# Thermofield mapping: the factor of two in the mixing angle

**The attempt worked on this page is wrong.** It sets $\tanh\theta=e^{-\hbar\omega/k_BT}$ where the correct relation is $\tanh\theta=e^{-\hbar\omega/2k_BT}$, and so it computes the dynamics at half the intended temperature.

## Model and conventions

Two diabatic states $|1\rangle$ and $|2\rangle$ stand for S₁ and S₂ of pyrazine. They interact with a harmonic tuning mode (t) and a harmonic coupling mode (c). With $q_j=a_j+a_j^\dagger$ and $H_0=\sum_j\hbar\omega_j a_j^\dagger a_j$,

$$H=H_0+\Delta\,|2\rangle\langle2|+g\,q_{\mathrm t}\,|1\rangle\langle1|+\lambda\,q_{\mathrm c}\,\sigma_x,\qquad \sigma_x=|1\rangle\langle2|+|2\rangle\langle1| .$$

The adiabatic surfaces meet in a conical intersection at $q_{\mathrm c}=0$, $q_{\mathrm t}=\Delta/g$. The undisplaced S₂ surface and all parameters are assumed, so the results are the model's and not the molecule's:

- mode quanta: $\hbar\omega_{\mathrm t}$ = 75 meV and $\hbar\omega_{\mathrm c}$ = 120 meV
- vertical gap: $\Delta$ = 400 meV
- couplings: $g$ = 150 meV and $\lambda$ = 20 meV

At $t=0$ the electronic state is $|2\rangle$ and the modes are in the thermal state $\rho\propto e^{-H_0/k_BT}$. No bath acts afterwards. We want the population $P(t)$ lost from S₂ to S₁, to second order in $\lambda$, at $t$ = 30 fs. We write $x_j=\hbar\omega_j/k_BT$ and drop the mode index where a relation holds for each mode. A prime marks a wrong quantity.

## The attempt (wrong)

**Step 1: double the modes.** Give each mode a tilde partner $\tilde a_j$, and let $|\mathbf 0\rangle$ be the vacuum of all four. The Bogoliubov rotation $U=\exp\sum_j\theta_j(a_j^\dagger\tilde a_j^\dagger-a_j\tilde a_j)$, with real $\theta_j$, produces

$$U|\mathbf 0\rangle=\prod_j\frac{1}{\cosh\theta_j}\sum_{n=0}^\infty\tanh^n\theta_j\,|n,\tilde n\rangle_j . \tag{1}$$

**Step 2: fix the angle.** Successive coefficients in (1) have the ratio $\tanh\theta$, and successive Boltzmann weights have the ratio $e^{-x}$. Equating the two gives

$$\tanh\theta'=e^{-x}\qquad\textbf{(wrong)}. \tag{2}$$

**Step 3: rotate the Hamiltonian.** With $c_j=\cosh\theta_j$, $s_j=\sinh\theta_j$ and $\tilde q_j=\tilde a_j+\tilde a_j^\dagger$, the state $|2\rangle|\mathbf 0\rangle$ evolves under

$$\begin{aligned}H_\theta={}&\sum_j\hbar\omega_j\,(a_j^\dagger a_j-\tilde a_j^\dagger\tilde a_j)+\Delta\,|2\rangle\langle2|\\&+g\,(c_{\mathrm t}q_{\mathrm t}+s_{\mathrm t}\tilde q_{\mathrm t})\,|1\rangle\langle1|+\lambda\,(c_{\mathrm c}q_{\mathrm c}+s_{\mathrm c}\tilde q_{\mathrm c})\,\sigma_x .\end{aligned} \tag{3}$$

**Step 4: propagate.** At $\lambda=0$ the initial state is an eigenstate with energy $\Delta$. The squared norm of the first-order amplitude on $|1\rangle$ is then

$$P(t)=\frac{2\lambda^2}{\hbar^2}\,\mathrm{Re}\int_0^t d\tau\,(t-\tau)\,e^{i\Delta\tau/\hbar}\,C(\tau)\,F(\tau).$$

The coupling creates one quantum in mode c or in its partner, so $C=c_{\mathrm c}^2e^{-i\omega_{\mathrm c}\tau}+s_{\mathrm c}^2e^{i\omega_{\mathrm c}\tau}$.

The factor $F$ is the vacuum survival amplitude of the tuning pair on state $|1\rangle$. A displaced oscillator of frequency $\Omega$ and linear coupling $G$ contributes $\exp[(G/\hbar\Omega)^2(e^{-i\Omega\tau}-1+i\Omega\tau)]$. Multiplying the contributions of $(\Omega,G)=(\omega_{\mathrm t},gc_{\mathrm t})$ and $(-\omega_{\mathrm t},gs_{\mathrm t})$ gives

$$\begin{aligned}P(t)=\frac{2\lambda^2}{\hbar^2}\int_0^t&d\tau\,(t-\tau)\,e^{-S\cosh2\theta_{\mathrm t}\,(1-\cos\omega_{\mathrm t}\tau)}\\&\times\left[c_{\mathrm c}^2\cos(\phi-\omega_{\mathrm c}\tau)+s_{\mathrm c}^2\cos(\phi+\omega_{\mathrm c}\tau)\right],\end{aligned} \tag{4}$$

where $S=(g/\hbar\omega_{\mathrm t})^2$ and $\phi=\Delta\tau/\hbar+S(\omega_{\mathrm t}\tau-\sin\omega_{\mathrm t}\tau)$.

**Wrong answer.** With the angles (2), equation (4) gives $P'$ = 0.0627 at 300 K and $P'$ = 0.0649 at 500 K.

## The symptom

Two checks miss the fault. The norm is conserved, because $H_\theta$ is Hermitian for any real angle. The zero-temperature limit is also right, because $\theta'\to0$ there.

The check that fails is the initial occupation. State (1) has $\langle a^\dagger a\rangle=\sinh^2\theta$, which must equal the Bose–Einstein value $\bar n=1/(e^x-1)$. The angle (2) gives instead

$$\bar n'=\frac{1}{e^{2x}-1}=\frac{\bar n}{e^x+1}.$$

This is less than half of $\bar n$ at every positive temperature. As $x\to0$, the mode energy $\hbar\omega\bar n'$ approaches $k_BT/2$, whereas equipartition requires $k_BT$.

| Mode | $T$ (K) | $\bar n'$ (wrong) | $\bar n$ (Bose–Einstein) |
|---|---|---|---|
| tuning | 300 | 0.00303 | 0.0582 |
| tuning | 500 | 0.0317 | 0.213 |
| coupling | 300 | 9.29 × 10⁻⁵ | 0.00973 |
| coupling | 500 | 0.00382 | 0.0658 |

Comparing $\sinh^2\theta$ with $\bar n$ for each mode therefore exposes the slip before any propagation.

## The faulty line

The fault is equation (2), which equates a ratio of **amplitudes** with a ratio of **probabilities**. Tracing the tilde partner out of (1) leaves, for each mode,

$$\rho_\theta=(1-\tanh^2\theta)\sum_n\tanh^{2n}\theta\,|n\rangle\langle n| . \tag{5}$$

Successive populations thus have the ratio $\tanh^2\theta$. With (2) this ratio is $e^{-2x}$, and (5) is the normalised thermal state at $T/2$. The wrong value of any physical observable is consequently its correct value at half the temperature, at all times and to all orders in $\lambda$.

## The mended derivation

**The rotation.** For one mode write $U=e^{\theta K}$ with $K=a^\dagger\tilde a^\dagger-a\tilde a$. The commutators $[a,K]=\tilde a^\dagger$ and $[\tilde a^\dagger,K]=a$ sum to

$$U^\dagger aU=a\cosh\theta+\tilde a^\dagger\sinh\theta . \tag{6}$$

Reversing the sign of $\theta$ shows that $UaU^\dagger=a\cosh\theta-\tilde a^\dagger\sinh\theta$ annihilates $U|\mathbf 0\rangle$. Since $K$ creates and removes quanta in pairs, this state is a sum over $|n,\tilde n\rangle$, and the annihilation condition makes each coefficient $\tanh\theta$ times the preceding one. Normalisation then gives (1).

**The angle.** The state (5) equals the thermal state when $\tanh^2\theta=e^{-x}$, that is,

$$\boxed{\tanh\theta=e^{-\hbar\omega/2k_BT}} \tag{7}$$

It follows that $\sinh^2\theta=\bar n$, $\cosh^2\theta=\bar n+1$ and $\cosh2\theta=\coth(x/2)$, so the occupation check is passed.

**The dynamics.** Let $A$ act on the electronic states and the physical modes, and put $|\Psi\rangle=|2\rangle\,U|\mathbf 0\rangle$. By (5) and (7), the thermal average is

$$\langle A\rangle_t=\langle\Psi|e^{iHt/\hbar}Ae^{-iHt/\hbar}|\Psi\rangle .$$

The operator $\tilde H_0=\sum_j\hbar\omega_j\tilde a_j^\dagger\tilde a_j$ commutes with both $H$ and $A$, so replacing $H$ by $H-\tilde H_0$ leaves the average unchanged. The electronic state is pure and needs no tilde partner.

**The mapped Hamiltonian.** The difference $a^\dagger a-\tilde a^\dagger\tilde a$ commutes with $K$. The free part of $H-\tilde H_0$ therefore keeps its form under the rotation, with the tilde modes at frequency $-\omega$. By (6), a linear coupling becomes

$$U^\dagger g(a+a^\dagger)U=g\cosh\theta\,(a+a^\dagger)+g\sinh\theta\,(\tilde a+\tilde a^\dagger).$$

Hence $U^\dagger(H-\tilde H_0)U$ is the $H_\theta$ of (3). An electronic operator $A$ commutes with $U$, so

$$\langle A\rangle_t=\langle2,\mathbf 0|e^{iH_\theta t/\hbar}Ae^{-iH_\theta t/\hbar}|2,\mathbf 0\rangle .$$

The premises are a harmonic $H_0$, an initial product of a pure electronic state with the thermal state of $H_0$, and unitary evolution. Equation (4) adds the expansion to second order in $\lambda$. Steps 1, 3 and 4 stand, with (7) in place of (2).

## Size of the error

The table gives equation (4) at $t$ = 30 fs with each choice of angle. Setting both angles to zero gives the zero-temperature value $P_0$ = 0.0625.

| Quantity | 300 K | 500 K |
|---|---|---|
| Temperature simulated by the attempt (K) | 150 | 250 |
| Tilde coupling $g\sinh\theta'_{\mathrm t}$, wrong (meV) | 8.26 | 26.7 |
| Tilde coupling $g\sinh\theta_{\mathrm t}$, correct (meV) | 36.2 | 69.2 |
| S₂ loss $P'$, wrong | 0.0627 | 0.0649 |
| S₂ loss $P$, correct | 0.0671 | 0.0808 |
| Shortfall $1-P'/P$ (%) | 6.6 | 20 |
| Thermal increase retained, $(P'-P_0)/(P-P_0)$ (%) | 4.7 | 13 |

The attempt underestimates the decay at both temperatures and misses more than three quarters of the thermal increase. Its result for 500 K lies below the correct result for 300 K. The percentages are independent of $\lambda$, because (4) is proportional to $\lambda^2$.

The wrong curve is the correct one stretched by a factor of two along the temperature axis, $P'(T)=P(T/2)$. Both show the S₂ loss (4) at $t$ = 30 fs with the model parameters held fixed, one with the angle (2) and the other with the angle (7). The wrong result has barely left $P_0$ at 300 K, and it reaches the correct room-temperature value 0.0671 only at 600 K.

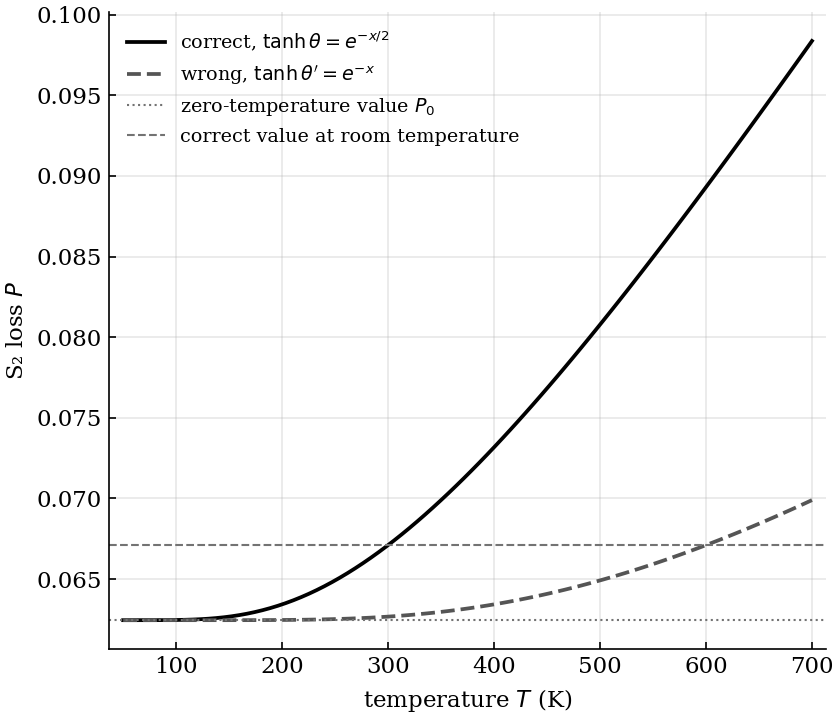

The onset of the decay gives a measure that needs no expansion in $\lambda$. Expanding $e^{-iH_\theta t/\hbar}$ in time gives the leading term $P=(\lambda t/\hbar)^2\cosh2\theta_{\mathrm c}$. The slip lowers it by the fraction

$$1-\frac{\coth x_{\mathrm c}}{\coth(x_{\mathrm c}/2)}=\frac{1}{1+\cosh x_{\mathrm c}},$$

which is 1.9 % at 300 K and 11 % at 500 K, and which tends to one half as $x_{\mathrm c}\to0$.